# Why does the hard-cube trapping probability have a second term besides the error function?

**Question**

I am modelling NO landing on a silver surface with the hard-cube model. The molecule is a structureless mass $m$. It drops into a flat-bottomed attractive well of depth $D$, reaches normal speed $u$ there, and makes one elastic collision with a cube of mass $M$ that moves thermally along the surface normal at temperature $T_s$. If it comes back too slowly to climb out of the well, it is trapped.

Averaging over the cube's Maxwell distribution, I get a single error function. The formula I was given has a further term that is subtracted, with $u$ in its denominator. Where does that term come from, and how much does it matter for my system?

---

**Answer**

The further term comes from the collision rate: a cube moving towards the molecules meets more of them per unit time than a cube moving away. Below is the derivation that loses the term, then the sign that something is wrong, the repair, and the numbers.

## Conventions

- $u>0$ is the molecule's normal speed towards the surface, inside the well. With normal energy $E_i$ outside, $u=\sqrt{2(E_i+D)/m}$.
- $V$ is the cube's velocity, positive when it points outwards, towards the gas.
- $\mu=m/M<1$, $a=\sqrt{M/(2k_BT_s)}$, and $w>0$ is the speed for which $mw^2/2=D$.
- Motion parallel to the surface is unchanged by the collision.
- One collision decides the outcome. If $v'$ is the molecule's outward velocity after it, the molecule escapes for $v'\ge w$ and counts as trapped for $v'<w$.

## Wrong attempt: averaging without the collision rate

**This attempt gives a wrong answer.** Its collision mechanics are sound, and its average is not.

An elastic collision reverses the relative velocity, so the cube leaves with $V'=v'-u-V$. Momentum conservation reads

$$-mu+MV=mv'+M(v'-u-V),$$

which gives

$$v'=\frac{2(u+V)}{1+\mu}-u.$$

The trapping condition $v'<w$ becomes $V<V_c$ with

$$V_c=\frac{(1+\mu)w-(1-\mu)u}{2}.$$

The cube's velocity has the distribution

$$f(V)=\frac{a}{\sqrt\pi}\,e^{-a^2V^2}.$$

The attempt now takes the trapping probability to be the probability that $V<V_c$:

$$P_{\text{wrong}}=\int_{-\infty}^{V_c}f(V)\,dV=\frac{1+\operatorname{erf}(aV_c)}{2}.\qquad\text{(wrong)}$$

## The symptom: heat flows between equal temperatures

Apply the same averaging rule to a case whose answer is known. Remove the well, and let a gas at temperature $T$ strike cubes at the same temperature $T$. The second law requires the net heat flow to vanish.

The energy gained by a molecule in one collision is

$$\Delta E=\frac m2\left(v'^2-u^2\right)=m\,\frac{2(u+V)(V-\mu u)}{(1+\mu)^2}.$$

Averaging over $f(V)$ as in the wrong attempt, with $\langle V\rangle=0$ and $\langle V^2\rangle=k_BT/M$, gives

$$\langle(u+V)(V-\mu u)\rangle=\frac{k_BT}{M}-\mu u^2.$$

Molecules arriving from a thermal gas have the flux distribution $(mu/k_BT)\,e^{-mu^2/2k_BT}$, for which $m\langle u^2\rangle/2=k_BT$. Hence

$$\langle\Delta E\rangle_{\text{wrong}}=-k_BT\,\mu\,\frac{2}{(1+\mu)^2}.$$

To first order in $\mu$, each arriving molecule hands twice the energy $\mu k_BT$ to a surface that is no hotter or colder than the gas.

Slow molecules cannot repair this. Those with $u$ comparable to the cube's thermal speed make up a fraction of order $\mu$ of the arriving flux, and each exchanges an energy of order $\mu k_BT$. Their contribution, including any repeated collisions, is of order $\mu^2$. The first-order heat flow is therefore a fault of the averaging rule.

## The faulty line

The fault is in

$$P_{\text{wrong}}=\int_{-\infty}^{V_c}f(V)\,dV.$$

Here $f(V)\,dV$ is the fraction of *time* the cube spends with velocity near $V$. The trapping probability needs the fraction of *collisions* that happen at that velocity.

A cube with two velocities shows the difference. Let it spend half its time at $+V_0$ and half at $-V_0$, with $0<V_0<u$. In front of it is a stream of molecules with number density $n$ and speed $u$. Per unit area, the collision rate is $n(u+V_0)$ in the first state and $n(u-V_0)$ in the second. The shares of all collisions are

$$\frac{1}{2}\left(1+\frac{V_0}{u}\right)\quad\text{and}\quad\frac{1}{2}\left(1-\frac{V_0}{u}\right),$$

although the shares of time are equal.

## Mended derivation

For a cube with velocity $V$, the collision rate per unit area is $n(u+V)$ when $V>-u$, and zero otherwise. The normalised probability of trapping per collision is

$$P=\frac{\displaystyle\int_{-u}^{V_c}(u+V)f(V)\,dV}{\displaystyle\int_{-u}^{\infty}(u+V)f(V)\,dV}.$$

The upper limit lies above the lower one, because $V_c+u=(1+\mu)(u+w)/2>0$.

Extend both lower limits to $-\infty$. This adds the same quantity to numerator and denominator:

$$J=\int_{-\infty}^{-u}(u+V)f(V)\,dV=\frac u2\operatorname{erfc}(au)-\frac{e^{-a^2u^2}}{2\sqrt\pi\,a}.$$

For $au\gg1$, that is, for $u$ well above the cube's thermal speed $1/a$, the ratio $J/u$ tends to zero and $J$ is dropped. The denominator is then $u$, since $f$ is normalised and has zero mean.

The numerator has two parts. The part with $u$ is the integral of the wrong attempt, multiplied by $u$. The part with $V$ is

$$\int_{-\infty}^{V_c}V f(V)\,dV=\frac{a}{\sqrt\pi}\left[-\frac{e^{-a^2V^2}}{2a^2}\right]_{-\infty}^{V_c}=-\frac{e^{-a^2V_c^2}}{2\sqrt\pi\,a}.$$

Dividing the sum by $u$ gives

$$\boxed{P=\frac{1+\operatorname{erf}(aV_c)}{2}-\frac{e^{-a^2V_c^2}}{2\sqrt\pi\,a\,u}}$$

The sign follows from the weight $1+V/u$. It favours cubes moving outwards, and $v'$ increases with $V$, so these cubes return faster molecules. Trapping is less probable than the unweighted average says.

**Does the symptom go away?** Repeat the equal-temperature test with the weight $1+V/u$. The average over $V$ is now

$$\frac1u\left\langle(u+V)^2(V-\mu u)\right\rangle=\frac{(2-\mu)k_BT}{M}-\mu u^2.$$

With $m\langle u^2\rangle/2=k_BT$, this leaves $-\mu k_BT/M$, and therefore

$$\langle\Delta E\rangle=-k_BT\,\mu^2\frac{2}{(1+\mu)^2}.$$

The first-order heat flow has gone. What remains is of order $\mu^2$, the order at which the slow molecules set aside above also contribute.

## Size of the error for NO on silver

Take $m=$ 30.006 amu for NO. The cube is assumed to have the mass of one Ag atom, 107.868 amu, and the well an assumed depth of 0.2 eV. The surface is at 600 K. The results below belong to this model and rest on those two assumptions.

The fixed quantities are $\mu=$ 0.278, $w=$ 1130 m/s and a cube thermal speed $1/a=$ 304 m/s.

For a normal energy of 0.3 eV outside the well:

- The speed inside the well is $u=$ 1790 m/s, so $au=$ 5.90.
- The critical cube velocity is $V_c=$ 77.6 m/s, so $aV_c=$ 0.255.
- The wrong attempt gives $P_{\text{wrong}}=$ 0.641.
- The subtracted term is 0.0448.
- The mended result is $P=$ 0.596.

The slip thus overstates the trapping probability by 7.5 % of its mended value. Other normal energies give:

| $E_i$ (eV) | $u$ (m/s) | $V_c$ (m/s) | $P_{\text{wrong}}$ | $P$ | Overstated by (%) |
|---|---|---|---|---|---|
| 0.1 | 1390 | 223 | 0.851 | 0.815 | 4.4 |
| 0.3 | 1790 | 77.6 | 0.641 | 0.596 | 7.5 |
| 0.6 | 2270 | −93.8 | 0.331 | 0.297 | 12 |
| 1.0 | 2780 | −278 | 0.0982 | 0.0848 | 16 |

In all four rows, numerical integration of the full ratio, with its lower limits at $-u$, agrees with the boxed formula to the figures shown. Dropping $J$ is therefore not the source of the differences in the table.

The relative error grows down the table. In the last two rows $V_c$ is negative: trapping then requires a cube that is already retreating, and retreating cubes are the ones whose collisions the wrong attempt overcounts.

## Cooling the surface does not cure it

The subtracted term is at most $1/(2\sqrt\pi\,au)$, so the absolute error vanishes as $T_s\to0$ at fixed $u$. For $V_c<0$ the relative error does not.

To see this, use $\operatorname{erfc}(x)\to e^{-x^2}/(\sqrt\pi\,x)$ for large $x=a|V_c|$. Both terms then carry the same exponential:

$$P_{\text{wrong}}\to\frac{e^{-a^2V_c^2}}{2\sqrt\pi\,a}\,\frac1{|V_c|},\qquad P\to\frac{e^{-a^2V_c^2}}{2\sqrt\pi\,a}\left(\frac1{|V_c|}-\frac1u\right).$$

Their ratio is

$$\frac{P_{\text{wrong}}}{P}\to\frac{u}{u-|V_c|}.$$

For the last row of the table, this cold-surface limit is an overstatement of 11 %, although both probabilities tend to zero. The weight $1+V/u$ explains the limit: on a cold surface, the cubes that trap have velocities close to $V_c$, and there the weight equals $1-|V_c|/u$.

The relative overstatement $(P_{\text{wrong}}-P)/P$ is plotted against the surface temperature for the four normal energies of the table, with the well depth held at 0.2 eV and the cube mass at 107.868 amu. On cooling, it vanishes for the two lower energies, where $V_c>0$, but tends to a finite value for the two higher ones, where $V_c<0$. The horizontal line marks the cold-surface limit for $E_i=$ 1.0 eV.

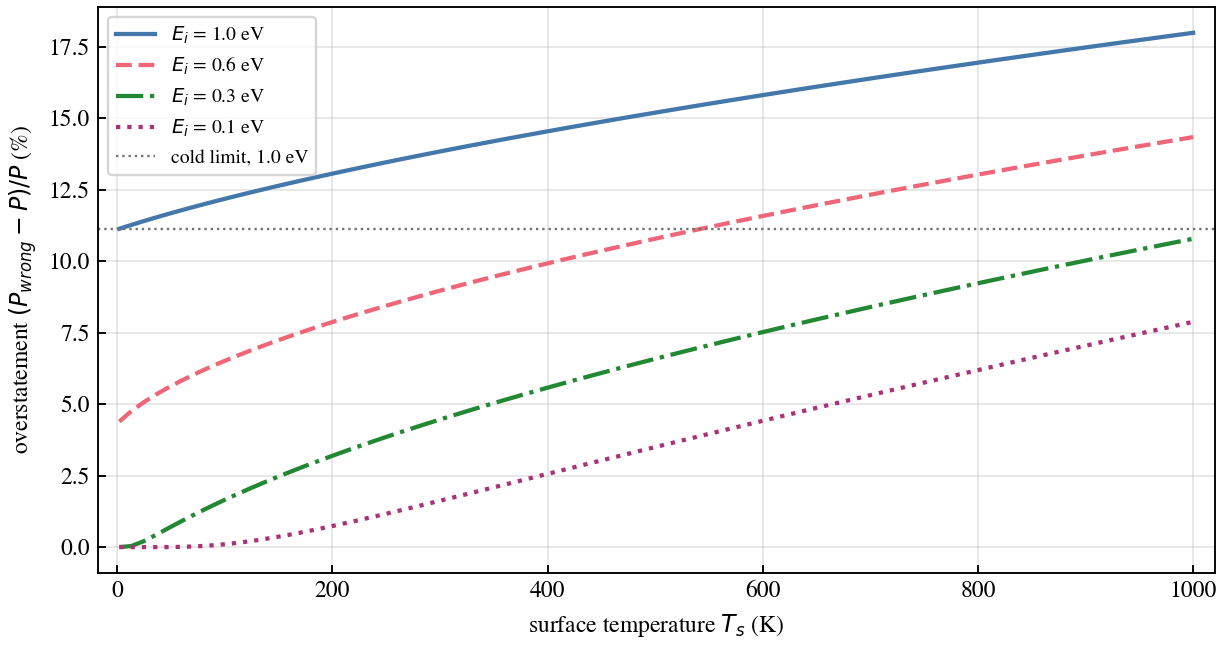

